APPENDIX. EDGEWORTH CORRECTION TO THE CENTRAL LIMIT THEOREM

Premises and conventions

X₁, …, X_N are independent random variables with one common distribution, mean μ, variance σ² > 0 and finite fourth moment. Angle brackets denote averages. The standardised single step and the standardised sum are

Y = (X − μ)/σ,   Z = (X₁ + … + X_N − Nμ)/(σ√N).

The skewness and the excess kurtosis of a single step are

g₁ = ⟨Y³⟩,   g₂ = ⟨Y⁴⟩ − 3.

The characteristic function of Y is χ(t) = ⟨exp(itY)⟩, and that of Z is χ_Z(t). Near t = 0, log χ is the continuous branch that vanishes at t = 0. The standard normal density is φ(z) = exp(−z²/2)/√(2π). The Hermite polynomials are defined by

Heₙ(z) φ(z) = (−1)ⁿ dⁿφ/dzⁿ.   (1)

The symbol o(1/N) stands for a quantity that tends to zero after multiplication by N, as N → ∞.

Problem 1. Cumulants of the standardised sum

Expand log χ(t) to fourth order in t. Then find how the third and fourth cumulants of Z depend on N.

Solution. Since ⟨Y⟩ = 0, ⟨Y²⟩ = 1 and the fourth moment is finite,

χ(t) = 1 + (it)²/2 + ⟨Y³⟩(it)³/6 + ⟨Y⁴⟩(it)⁴/24 + o(t⁴).

Write χ = 1 + v and use log(1 + v) = v − v²/2 + O(v³). The square v² begins with (it)⁴/4, so −v²/2 contributes −(it)⁴/8 = −3(it)⁴/24. The cube v³ is of sixth order. Hence

log χ(t) = −t²/2 + g₁(it)³/6 + g₂(it)⁴/24 + o(t⁴).   (2)

The variable Z is the sum of N independent terms Y_j/√N. The average of a product of independent factors is the product of the averages, so

χ_Z(t) = [χ(t/√N)]^N,   log χ_Z(t) = N log χ(t/√N).   (3)

The r-th cumulant is the coefficient of (it)^r/r! in the logarithm. The factor N and the r factors 1/√N together give N^(1−r/2). The third cumulant of Z is therefore g₁/√N and the fourth is g₂/N. The mean stays 0 and the variance stays 1.

Problem 2. The characteristic function to order 1/N

At fixed t, expand χ_Z(t) up to and including the order 1/N.

Solution. Insert (2) into (3):

χ_Z(t) = exp(−t²/2) exp[ g₁(it)³/(6√N) + g₂(it)⁴/(24N) + o(1/N) ].

In the expansion of the second exponential, two contributions have the order 1/N. One is the fourth cumulant taken once. The other is half the square of the skewness term:

½ [g₁(it)³/(6√N)]² = g₁²(it)⁶/(72N).

The cross term between the skewness and the kurtosis has the order N^(−3/2), and so has the cube of the skewness term. Therefore

χ_Z(t) = exp(−t²/2) B(t) + o(1/N),   (4)

B(t) = 1 + g₁(it)³/(6√N) + [g₂(it)⁴/24 + g₁²(it)⁶/72]/N.

The square of the skewness thus enters at the same order as the kurtosis.

Problem 3. From powers of t to Hermite polynomials

Find the function of z whose characteristic function is (it)ⁿ exp(−t²/2), and write out the polynomials needed for (4).

Solution. With the convention χ_Z(t) = ∫ f(z) exp(itz) dz, the inverse transform carries the factor exp(−itz)/(2π). For n = 0, completing the square gives

(1/2π) ∫ exp(−itz − t²/2) dt = φ(z).

Each application of −d/dz to exp(−itz) brings down a factor it. The Gaussian factor makes the integral and all its derivatives converge absolutely, so differentiation under the integral is allowed. After n applications,

(1/2π) ∫ (it)ⁿ exp(−itz − t²/2) dt = (−1)ⁿ dⁿφ/dzⁿ = Heₙ(z) φ(z).   (5)

Differentiating (1) once more gives the recursion Heₙ₊₁ = z Heₙ − dHeₙ/dz. Starting from He₀ = 1 it produces

He₁ = z
He₂ = z² − 1
He₃ = z³ − 3z
He₄ = z⁴ − 6z² + 3
He₅ = z⁵ − 10z³ + 15z
He₆ = z⁶ − 15z⁴ + 45z² − 15.

Problem 4. The corrected density and its error

Assume in addition that |χ|^ν is integrable over the real line for some integer ν ≥ 1. Show that for N ≥ ν the density f_N of Z exists and that, uniformly in z,

f_N(z) = φ(z) { 1 + g₁He₃(z)/(6√N) + [g₂He₄(z)/24 + g₁²He₆(z)/72]/N } + o(1/N).   (6)

Solution. Because |χ| ≤ 1, the power |χ|^N is integrable for every N ≥ ν. Fourier inversion then yields a continuous density f_N. By (5), the inverse transform of exp(−t²/2)B(t) is φ times the curly bracket in (6). The absolute difference between f_N and this function is, for every z, at most

(1/2π) ∫ |χ_Z(t) − exp(−t²/2)B(t)| dt.

This bound does not contain z. It remains to show that N times the integral tends to zero. The range of t is split at |t| = δ√N.

Inner range. Let u = t/√N. By (2) one can choose δ > 0 and constants C and D such that for |u| ≤ δ

|log χ(u) + u²/2| ≤ u²/4,
|log χ(u) + u²/2| ≤ C|u|³,
|log χ(u) + u²/2 − g₁(iu)³/6| ≤ Du⁴.

Set w = N[log χ(u) + u²/2], so that χ_Z(t) = exp(−t²/2) exp(w). The three bounds become |w| ≤ t²/4, |w| ≤ C|t|³/√N and |w − g₁(it)³/(6√N)| ≤ Dt⁴/N. With |exp(w) − 1 − w| ≤ ½|w|² exp(|w|) it follows that

N |exp(w) − B(t)| ≤ ½C²t⁶ exp(t²/4) + Dt⁴ + |g₂|t⁴/24 + g₁²t⁶/72.

After multiplication by exp(−t²/2) the right-hand side is integrable and independent of N. By (4) the left-hand side tends to zero at each fixed t. The dominated convergence theorem then shows that N times the inner integral tends to zero.

Outer range. The function χ^ν is the characteristic function of a sum of ν independent steps. Since it is integrable, this sum has a density. Hence |χ(u)| < 1 for u ≠ 0, and χ(u) → 0 as |u| → ∞ by the Riemann–Lebesgue lemma. By continuity there is a number q < 1 with |χ(u)| ≤ q for |u| ≥ δ. The contribution of χ_Z is then at most

√N q^(N−ν) ∫ |χ(u)|^ν du,

which tends to zero faster than any power of 1/N. The contribution of exp(−t²/2)B(t) beyond δ√N does the same because of its Gaussian factor. This proves (6).

Problem 5. What the correction terms do to the moments

Show that the approximate density in (6) is normalised and that its first four moments equal those of Z.

Solution. Insert (1) into ∫ Heₘ Heₙ φ dz and integrate by parts n times. For m < n the n-th derivative of Heₘ vanishes. For m = n it is n!, since the leading coefficient of Heₙ is 1. Hence

∫ Heₘ(z) Heₙ(z) φ(z) dz = n! if m = n, and 0 otherwise.   (7)

The powers of z are

z² = He₂ + 1,   z³ = He₃ + 3He₁,   z⁴ = He₄ + 6He₂ + 3.

The corrections in (6) contain He₃, He₄ and He₆. By (7) they leave the normalisation, the mean and the variance at 1, 0 and 1. The third moment is 3! g₁/(6√N) = g₁/√N. The fourth is 3 + 4! g₂/(24N) = 3 + g₂/N. The He₆ term contributes to none of these moments.

By Problem 1, Z has third cumulant g₁/√N and fourth cumulant g₂/N. For mean 0 and variance 1 the third moment equals the third cumulant, and the fourth moment equals the fourth cumulant plus 3. The moments agree.

Problem 6. Probability of an interval

For fixed a < b, derive the probability that Z lies between a and b, to order 1/N.

Solution. From (1), d(Heₙ₋₁φ)/dz = −Heₙφ. Integration of (6) lowers each Hermite index by one. Define

G(z) = φ(z) { g₁He₂(z)/(6√N) + [g₂He₃(z)/24 + g₁²He₅(z)/72]/N }.

Then

P(a < Z < b) = ½[erf(b/√2) − erf(a/√2)] + G(a) − G(b) + o(1/N).   (8)

The error in (6) is uniform in z and the interval has fixed length, so the integrated error is again o(1/N).

Problem 7. Kinetic energy of one molecule

A nitrogen purge gas is in classical thermal equilibrium at temperature T. The velocity components of its molecules are independent Gaussian variables with mean 0 and variance kT/m, where k is the Boltzmann constant and m the molecular mass. Kinetic energy here means the centre-of-mass translational energy ε = m|v|²/2; rotation and vibration are not counted. Find the mean, the variance, g₁ and g₂ of ε, and verify the integrability premise of Problem 4.

Solution. In units of kT the energy is half the sum of three squared standard normal variables. For one such variable ξ and s < 1,

⟨exp(sξ²/2)⟩ = (1/√(2π)) ∫ exp[−(1 − s)ξ²/2] dξ = (1 − s)^(−1/2).

The three components are independent, so

⟨exp(sε/kT)⟩ = (1 − s)^(−3/2).   (9)

The logarithm is −(3/2) log(1 − s) = (3/2)(s + s²/2 + s³/3 + s⁴/4 + …). The r-th cumulant of ε/kT is r! times the coefficient of s^r, that is (3/2)(r − 1)!. The first four cumulants are 3/2, 3/2, 3 and 9. Therefore

⟨ε⟩ = (3/2)kT,   σ² = (3/2)(kT)²,
g₁ = 3/(3/2)^(3/2) = √(8/3),   g₂ = 9/(3/2)² = 4.

The mass has dropped out. Continuing (9) to imaginary s and scaling by σ gives |χ(t)| = (1 + 2t²/3)^(−3/4). At large |t| this decays as |t|^(−3/2), so it is integrable and ν = 1 suffices. For the total kinetic energy of N molecules, (6) becomes

f_N(z) = φ(z) { 1 + √(8/3) He₃(z)/(6√N) + [He₄(z)/6 + He₆(z)/27]/N } + o(1/N).   (10)

Problem 8. Closed density of the total energy, and the range of the Gaussian

(a) Derive the density of the total kinetic energy E of N molecules in closed form. (b) Let z depend on N. Show that the ratio R = f_N(z)/φ(z) tends to 1 if and only if z/N^(1/6) → 0.

Solution. (a) By independence and (9), ⟨exp(sE/kT)⟩ = (1 − s)^(−K) with K = 3N/2. The gamma density x^(K−1) exp(−x)/Γ(K) on x > 0 has the same transform, because

∫₀^∞ x^(K−1) exp[−(1 − s)x] dx = Γ(K)(1 − s)^(−K).

A transform that is finite in a neighbourhood of s = 0 determines the distribution, so x = E/kT has this gamma density. Its mean and variance are both K. With x = K + √K z,

f_N(z) = √K (K + √K z)^(K−1) exp(−K − √K z)/Γ(K),   z > −√K,   (11)

and f_N(z) = 0 for z ≤ −√K.

(b) Put y = z/√K and divide (11) by φ(z):

log R = log A − log(1 + y) + K h(y),   (12)
A = √(2π) K^(K−1/2) exp(−K)/Γ(K),
h(y) = log(1 + y) − y + y²/2.

By Stirling's formula, log A → 0 as K → ∞. For small y, h(y) = y³/3 + O(y⁴), so K h(y) = [z³/(3√K)][1 + O(y)]. If z/N^(1/6) → 0, then y → 0 and z³/√K → 0. Every term of (12) vanishes and R → 1.

Now take z = cN^(1/6) with a fixed c ≠ 0. Again y → 0, but

K h(y) → c³/(3√(3/2)) = g₁c³/6,   so R → exp(g₁c³/6) ≠ 1.

For larger |z| the deviation grows. The derivative of K h(y) − log(1 + y) with respect to y is (Ky² − 1)/(1 + y), which is positive for |z| > 1. For c > 0, R at any z ≥ cN^(1/6) is at least its value at cN^(1/6), and R at any z ≤ −cN^(1/6) is at most its value at −cN^(1/6). If z/N^(1/6) does not tend to zero, then infinitely many members of the sequence satisfy |z| ≥ cN^(1/6) for some c > 0, and R cannot tend to 1.

The same scale is visible in the correction terms of (6) for any step distribution with g₁ ≠ 0. At z = cN^(1/6) the He₄ term vanishes as N → ∞. The skewness term tends to g₁c³/6 and the He₆ term to ½(g₁c³/6)². These are the first two corrections in the power series of exp(g₁c³/6).

Problem 9. Total kinetic energy of 20 N₂ molecules

Consider 20 molecules of the purge gas at 300 K. (a) Find the mean and the standard deviation of their total kinetic energy E. (b) Compare the Gaussian, the Edgeworth density and the gamma density. (c) Find the shift of the most probable energy from the mean. (d) Find the probability that E lies between 1.0 eV and 1.2 eV.

Solution. (a) With kT = 25.9 meV, the mean is

⟨E⟩ = (3N/2)kT = 0.776 eV,

and the standard deviation is

σ_E = √(3N/2) kT = 0.142 eV.

The standardised variable is z = (E − ⟨E⟩)/σ_E. The density per unit energy is f_N(z)/σ_E.

(b) The coefficient of He₃ in (10) is √(8/3)/(6√N) = 0.0609. In the table, "first" keeps the terms of (10) through 1/√N, "second" keeps those through 1/N, and "gamma" is (11). All entries are densities in z.

z | Gaussian | first | second | gamma
−3 | 0.00443 | −4.23 × 10⁻⁴ | −1.03 × 10⁻⁴ | 5.53 × 10⁻⁴
−2 | 0.0540 | 0.0474 | 0.0441 | 0.0431
−1 | 0.242 | 0.271 | 0.275 | 0.275
0 | 0.399 | 0.399 | 0.398 | 0.398
1 | 0.242 | 0.213 | 0.216 | 0.215
2 | 0.0540 | 0.0606 | 0.0572 | 0.0579
3 | 0.00443 | 0.00929 | 0.00961 | 0.00922

At z = 2 the second-order value lies closer to the gamma density than the first-order value, and the first-order value lies closer than the Gaussian. At z = 3 the first-order value is closer than the second-order one. At z = −3 the second-order expression is negative. The truncated series is thus not itself a probability density, although it is normalised. This does not conflict with (6), which bounds the absolute error and not the relative error.

How much of the Gaussian's error does each order of the correction remove? The plot shows the Gaussian, first-order and second-order densities minus the gamma density (11), as functions of z for N = 20. The largest deviation shrinks strongly with the skewness term and again with the terms of order 1/N.

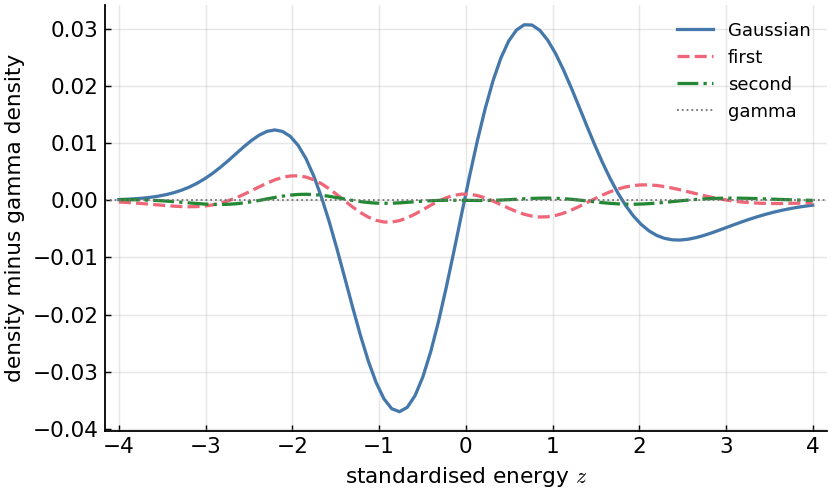

(c) Let c₁ denote the coefficient of He₃. Since d(He₃φ)/dz = −He₄φ, the derivative of φ(1 + c₁He₃) vanishes where z = −c₁He₄(z). For small c₁ the root near zero is z = −3c₁ + O(c₁³). Its leading term is −g₁/(2√N) = −1/√K. Multiplication by σ_E = √K kT gives a shift of −kT, or −25.9 meV. The gamma density has its maximum at x = K − 1, which is the same shift of −kT from the mean. The most probable total energy is therefore 0.750 eV.

(d) The two energies correspond to a = 1.59 and b = 3.00. The Gaussian term of (8) gives a probability of 0.05512. The correction G(a) − G(b) adds 0.00547, so the Edgeworth result is

P = 0.06059.

Numerical integration of (11) over the same interval gives 0.06092. The Gaussian value is too low by 9.5 percent of the gamma result. The Edgeworth value differs from it by 0.55 percent. For this interval, the skewness and kurtosis of a single molecular energy account for most of the Gaussian error.